# Slip limit for a radial temperature drop on a (001) wafer

**Premises and conventions**

- The wafer is a thin circular disk of radius $a$, free of external loads, with a traction-free edge. The temperature is uniform through the thickness and depends on the radius $r$ alone.
- The elastic response is linear and isotropic, with uniform Young's modulus $E$, Poisson ratio $\nu$ and linear expansion coefficient $\alpha$. The stress is plane: no component acts along the wafer normal.
- At uniform temperature the disk is stress-free. Tension is positive.
- $T_0$ is the centre temperature, and $\Theta(r)=T(r)-T_0$. A positive $\Delta T=T_0-T(a)$ means a cold edge.
- Slip follows the twelve $\{111\}\langle110\rangle$ systems of the diamond lattice. By Schmid's law it begins where the magnitude of the resolved shear stress on one system reaches $\tau_c$, taken as uniform over the wafer and equal for all systems.
- Abbreviations: $S=\alpha E\,\Delta T$ and $u=r^2/a^2$.

## Problem 1. One equation for the stress sum

Show that $\sigma_r+\sigma_\theta+\alpha E\,\Theta$ has the same value at every radius.

**Solution.** Radial equilibrium without body forces reads

$$\frac{d(r\sigma_r)}{dr}=\sigma_\theta ,\qquad\text{so}\qquad \sigma_\theta-\sigma_r=r\,\sigma_r' .$$

Hooke's law with thermal expansion gives

$$\varepsilon_r=\frac{\sigma_r-\nu\sigma_\theta}{E}+\alpha\Theta,\qquad \varepsilon_\theta=\frac{\sigma_\theta-\nu\sigma_r}{E}+\alpha\Theta .$$

Both strains come from one radial displacement $w(r)$: $\varepsilon_r=w'$ and $\varepsilon_\theta=w/r$. Eliminating $w$ gives the compatibility condition

$$r\,\varepsilon_\theta'+\varepsilon_\theta-\varepsilon_r=0 .$$

The strain difference follows from Hooke's law and equilibrium:

$$\varepsilon_\theta-\varepsilon_r=\frac{1+\nu}{E}(\sigma_\theta-\sigma_r)=\frac{1+\nu}{E}\,r\,\sigma_r' .$$

Insert this and divide by $r$:

$$\frac{\sigma_\theta'-\nu\sigma_r'}{E}+\alpha\Theta'+\frac{(1+\nu)\sigma_r'}{E}=0 .$$

The terms in $\nu$ cancel. Hence

$$\frac{d}{dr}\left(\sigma_r+\sigma_\theta+\alpha E\,\Theta\right)=0,\qquad \sigma_r+\sigma_\theta+\alpha E\,\Theta=C .$$

## Problem 2. Stresses for any radial profile

Find both stresses for a given $\Theta(r)$, and the hoop stress at the edge.

**Solution.** Equilibrium allows the stress sum to be written as

$$\sigma_r+\sigma_\theta=\frac1r\frac{d(r^2\sigma_r)}{dr}.$$

Multiply the result of Problem 1 by $r$ and integrate from the centre. Finite stress at $r=0$ removes the integration constant:

$$r^2\sigma_r=\frac{C r^2}{2}-\alpha E\int_0^r\Theta(s)\,s\,ds .$$

Define the area mean inside radius $r$,

$$\langle\Theta\rangle_r=\frac{2}{r^2}\int_0^r\Theta(s)\,s\,ds .$$

Then $\sigma_r=(C-\alpha E\langle\Theta\rangle_r)/2$. The free edge, $\sigma_r(a)=0$, sets $C=\alpha E\langle\Theta\rangle_a$. Therefore

$$\sigma_r=\frac{\alpha E}{2}\left(\langle\Theta\rangle_a-\langle\Theta\rangle_r\right),$$

$$\sigma_\theta=\frac{\alpha E}{2}\left(\langle\Theta\rangle_a+\langle\Theta\rangle_r-2\Theta(r)\right).$$

At the edge,

$$\sigma_\theta(a)=\alpha E\left(\langle\Theta\rangle_a-\Theta(a)\right).$$

The edge hoop stress measures how far the edge lies below the area-mean temperature. An edge colder than the mean is in tension.

## Problem 3. The parabolic profile

Take $T=T_0-\Delta T\,r^2/a^2$. Find the stress field and check the force balance across a diameter.

**Solution.** Here $\Theta=-\Delta T\,u$ and

$$\langle\Theta\rangle_r=-\frac{2\Delta T}{r^2a^2}\int_0^r s^3\,ds=-\frac{\Delta T\,u}{2}.$$

Problem 2 then gives

$$\sigma_r=-\frac S4(1-u),\qquad \sigma_\theta=\frac S4(3u-1).$$

For a cold edge:

| Place | $\sigma_r$ | $\sigma_\theta$ |
|---|---|---|
| centre, $u=0$ | $-S/4$ | $-S/4$ |
| $u=1/3$ | $-S/6$ | $0$ |
| edge, $u=1$ | $0$ | $S/2$ |

The centre is under equal biaxial compression. The edge is under uniaxial hoop tension

$$\sigma_\theta(a)=\frac{\alpha E\,\Delta T}{2}.$$

Cut the disk along a diameter. The force per unit thickness across each half of the cut is

$$\int_0^a\sigma_\theta\,dr=\frac S4\left(a-a\right)=0,$$

as equilibrium of the free half-disk requires. Neither $\nu$ nor $a$ enters the edge stress at fixed $\Delta T$.

## Problem 4. Schmid factors at the edge

Let the hoop direction make the angle $\varphi$ with $[100]$. Find the largest Schmid factor among the twelve slip systems as a function of $\varphi$.

**Solution.** The edge stress is uniaxial along $\mathbf t=(\cos\varphi,\sin\varphi,0)$. For plane normal $\mathbf n$ and slip direction $\mathbf b$, both unit vectors, the Schmid factor is

$$m=|\mathbf t\cdot\mathbf n|\,|\mathbf t\cdot\mathbf b| .$$

Since $\mathbf t$ has no $z$ component, reversing the $z$ components of $\mathbf n$ and $\mathbf b$ leaves $m$ unchanged. The twelve systems thus form six pairs. One member of each pair is listed, with $c=\cos\varphi$ and $s=\sin\varphi$:

| Plane | Direction | $\sqrt6\,m$ |
|---|---|---|
| $(111)$ | $[1\bar10]$ | $\lvert(c+s)(c-s)\rvert$ |
| $(111)$ | $[10\bar1]$ | $\lvert(c+s)c\rvert$ |
| $(111)$ | $[01\bar1]$ | $\lvert(c+s)s\rvert$ |
| $(1\bar11)$ | $[110]$ | $\lvert(c-s)(c+s)\rvert$ |
| $(1\bar11)$ | $[10\bar1]$ | $\lvert(c-s)c\rvert$ |
| $(1\bar11)$ | $[011]$ | $\lvert(c-s)s\rvert$ |

Double-angle formulas turn the two rows with in-plane slip directions into $|\cos2\varphi|$. The other four become

$$\frac12\left|1\pm\cos2\varphi\pm\sin2\varphi\right|$$

with all four sign combinations. The largest of these takes both signs so that the terms add. It is at least $|\cos2\varphi|$, because $1\ge|\cos2\varphi|$. Hence

$$m_{\max}(\varphi)=\frac{1+|\cos2\varphi|+|\sin2\varphi|}{2\sqrt6}.$$

## Problem 5. The weakest azimuths

Where on the edge is $m_{\max}$ largest, and where is it smallest?

**Solution.** Square the variable part:

$$\left(|\cos2\varphi|+|\sin2\varphi|\right)^2=1+|\sin4\varphi| .$$

It lies between 1 and 2. The maximum needs $|\sin4\varphi|=1$, so $\varphi=\pi/8+j\pi/4$ with integer $j$. This gives

$$m^*=\frac{1+\sqrt2}{2\sqrt6},$$

numerically 0.4928. The minimum needs $\sin4\varphi=0$, so $\varphi=j\pi/4$, where the hoop direction is $\langle100\rangle$ or $\langle110\rangle$. There $m_{\max}=1/\sqrt6$, numerically 0.4082.

A point on the edge at azimuth $\theta$ from $[100]$ has its hoop direction at $\varphi=\theta+\pi/2$. This shift reverses the signs of $\cos2\varphi$ and $\sin2\varphi$, which leaves $m_{\max}$ unchanged. The formula therefore holds with $\theta$ in place of $\varphi$.

One turn contains eight maxima. Each lies $\pi/8$, or 22.5°, from the nearest $\langle100\rangle$ azimuth and equally far from the nearest $\langle110\rangle$ azimuth.

## Problem 6. Does the interior slip first?

The interior carries two stress components. Show that the largest resolved shear stress in the whole disk still lies at the edge.

**Solution.** Write the stress through its mean and half-difference:

$$p=\frac{\sigma_\theta+\sigma_r}{2}=\frac S4(2u-1),\qquad q=\frac{\sigma_\theta-\sigma_r}{2}=\frac S4u .$$

With the hoop direction at $\varphi$, the components along the cube axes are

$$\sigma_{xx}=p+q\cos2\varphi,\quad \sigma_{yy}=p-q\cos2\varphi,\quad \sigma_{xy}=q\sin2\varphi .$$

The resolved shear stress is $\tau=\mathbf n\cdot\boldsymbol\sigma\mathbf b$. On $(111)$,

$$\sqrt6\,\tau=\begin{cases}\sigma_{xx}+\sigma_{xy} & [10\bar1]\\ \sigma_{yy}+\sigma_{xy} & [01\bar1]\\ \sigma_{xx}-\sigma_{yy} & [1\bar10]\end{cases}$$

On $(1\bar11)$ the sign of $\sigma_{xy}$ is reversed, up to an overall sign of $\tau$. The magnitudes are therefore

$$\sqrt6\,|\tau|=\left|p\pm q\cos2\varphi\pm q\sin2\varphi\right|\quad\text{or}\quad 2|q\cos2\varphi| .$$

Maximise over the azimuth at fixed radius. The first family reaches $|p|+\sqrt2\,|q|$, the second $2|q|$. For $\Delta T>0$,

$$\sqrt6\,\tau_{\max}(u)=\frac S4\,\max\left\{|2u-1|+\sqrt2\,u,\;2u\right\}.$$

Consider the first entry.

- For $u\le1/2$ it equals $1-(2-\sqrt2)u$, which is at most 1.
- For $u\ge1/2$ it equals $(2+\sqrt2)u-1$, which rises to $1+\sqrt2$ at $u=1$.

The second entry is at most 2, less than $1+\sqrt2$. The maximum over the disk thus lies at $u=1$:

$$\tau_{\max}=\frac{1+\sqrt2}{4\sqrt6}\,\alpha E\,\Delta T .$$

This equals $m^*\,\sigma_\theta(a)$, in agreement with Problems 3 and 5. At the centre the largest resolved shear stress is smaller by the factor $1+\sqrt2$.

## Problem 7. The slip limit

Find the temperature drop at which slip begins. Then find the part of the edge that meets the slip condition at a larger drop, using the elastic stress field without relaxation by slip.

**Solution.** Set $\tau_{\max}=\tau_c$:

$$\boxed{\Delta T_c=\frac{4\sqrt6\,\tau_c}{(1+\sqrt2)\,\alpha E}}$$

Slip begins at the eight edge points of Problem 5. For a hot edge, $\Delta T<0$, all stresses change sign and the magnitudes of the resolved shear stresses stay. The limit then applies to $|\Delta T|$.

Now let $\Delta T>\Delta T_c$, and let $\delta$ be the azimuth measured from one of the eight points, with $|\delta|\le\pi/8$. In this interval

$$|\cos2\varphi|+|\sin2\varphi|=\sqrt2\cos2\delta .$$

The slip condition at the border of the affected arc is

$$\frac{1+\sqrt2\cos2\delta}{2\sqrt6}\,\frac{\alpha E\,\Delta T}{2}=\tau_c .$$

Dividing by the same condition at $\delta=0$ and $\Delta T=\Delta T_c$ gives

$$\cos2\delta=\frac{1}{\sqrt2}\left[(1+\sqrt2)\frac{\Delta T_c}{\Delta T}-1\right].$$

The arcs meet when $\delta=\pi/8$. The whole edge then satisfies the condition, at

$$\Delta T_{\text{all}}=\frac{1+\sqrt2}{2}\,\Delta T_c=\frac{2\sqrt6\,\tau_c}{\alpha E}.$$

## Problem 8. Direction of the slip lines

Which systems act at a weakest point, and how do their traces run on the (001) surface?

**Solution.** Take $\varphi=\pi/8$. The product $(c+s)c$ is the largest in the table of Problem 4. It belongs to $(111)[10\bar1]$ and to its partner $(11\bar1)[101]$. Two systems reach $\tau_c$ together.

Both planes cut the surface along $[1\bar10]$, because this direction is perpendicular to both plane normals and to $[001]$. The outward radius at the point is $(\sin\varphi,-\cos\varphi,0)$. Its angle $\psi$ to the trace obeys

$$\cos\psi=\frac{\sin\varphi+\cos\varphi}{\sqrt2}=\cos\left(\frac\pi4-\varphi\right)=\cos\frac\pi8 .$$

The slip lines run inward at 22.5° to the radius. The fourfold axis and the mirror planes containing $[001]$ carry this point into the other seven, where the angle has the same size.

## Problem 9. Influence of the profile shape

Replace the parabola by $T=T_0-\Delta T(r/a)^k$ with $k>0$. At what drop does the edge reach $\tau_c$?

**Solution.** The area mean is

$$\langle\Theta\rangle_a=-2\Delta T\int_0^1x^{k+1}\,dx=-\frac{2\Delta T}{k+2}.$$

By Problem 2 the edge hoop stress becomes

$$\sigma_\theta(a)=\frac{k}{k+2}\,\alpha E\,\Delta T .$$

The edge is still uniaxially stressed, so $m^*$ applies. It reaches $\tau_c$ at

$$\Delta T_k=\frac{k+2}{2k}\,\Delta T_c .$$

For $k=2$ this returns $\Delta T_c$. For $k=4$ it gives $\tfrac34\Delta T_c$: a drop concentrated near the edge loads the edge more.

A bound follows for any profile whose temperatures lie between $T(a)$ and $T_0$, with a cold edge. Then $-\Delta T\le\langle\Theta\rangle_a\le0$, and

$$0\le\sigma_\theta(a)\le\alpha E\,\Delta T .$$

The edge stays below the slip condition if $\Delta T<\Delta T_c/2$, whatever the shape within this class.

## Problem 10. A cooling wafer

A Si(001) wafer of diameter 300 mm is being cooled. At the moment considered its centre is at 900 °C and its edge is colder. Model it as the isotropic disk above, with these assumed parameters at that moment:

- expansion coefficient $\alpha$ = 4 × 10⁻⁶ K$^{-1}$,
- Young's modulus $E$ = 150 GPa,
- critical resolved shear stress $\tau_c$ = 2 MPa.

(a) Find the slip limit for the parabolic profile, with the edge temperature and edge gradient at the limit.

(b) Judge a drop of 12 K for the parabolic and for the quartic profile.

(c) For a parabolic drop of 15 K, find the arcs that meet the slip condition in the elastic field.

**Solution.** (a) The product $\alpha E$ is 0.600 MPa/K. The boxed formula gives

$\Delta T_c$ = 13.5 K.

The edge is then at 886.5 °C. The hoop tension there is 4.06 MPa, and the Schmid factor $m^*$ reduces it to the 2 MPa of the slip condition. The gradient of the parabola at the edge has the magnitude $2\Delta T_c/a$ = 0.180 K/mm.

The limit is proportional to $\tau_c$: with these values of $\alpha$ and $E$ it amounts to 6.76 K per MPa of critical stress.

The first slip sites lie 22.5° to either side of each $\langle110\rangle$ azimuth. Along the edge this is a distance $\pi a/8$ = 58.9 mm.

(b) The largest resolved shear stresses at the edge for a drop of 12 K are:

| Profile | Edge hoop stress | Resolved shear stress (MPa) | Drop at which the edge slips (K) |
|---|---|---|---|
| parabolic, $k=2$ | $\alpha E\,\Delta T/2$ | 1.77 | 13.5 |
| quartic, $k=4$ | $2\alpha E\,\Delta T/3$ | 2.37 | 10.1 |

The parabolic profile stays below $\tau_c$, and by Problem 6 this holds for the whole wafer. The quartic profile exceeds $\tau_c$ at the edge. The same centre-to-edge reading thus leads to opposite verdicts, and the profile shape must be known to decide.

The parabolic and the quartic profile are compared at the same drop of 12 K, with the assumed $\alpha$ and $E$: each curve gives the largest resolved shear stress over all azimuths and slip systems at a given radius. The parabolic profile stays below $\tau_c$ = 2 MPa at every radius. The quartic profile stresses the centre less, but it crosses $\tau_c$ close to the edge.

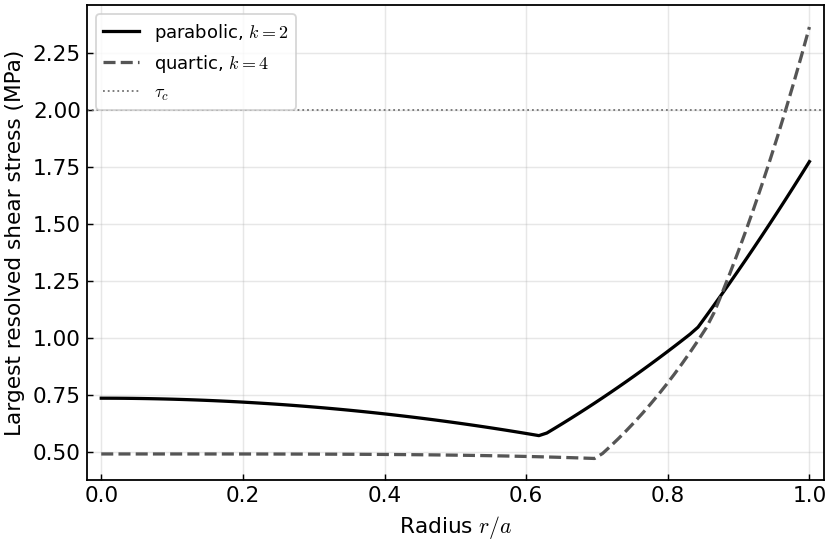

(c) A drop of 15 K lies between $\Delta T_c$ and $\Delta T_{\text{all}}$ = 16.3 K. Problem 7 gives the half-width $\delta$ = 16.8 degrees. Each of the eight arcs has the length $2\delta a$ = 88.1 mm. Together they cover the fraction $8\delta/\pi$ = 0.748 of the edge.

For this model wafer the slip limit under a parabolic profile is a centre-to-edge drop of 13.5 K. It rests on the assumed $\alpha$, $E$ and $\tau_c$.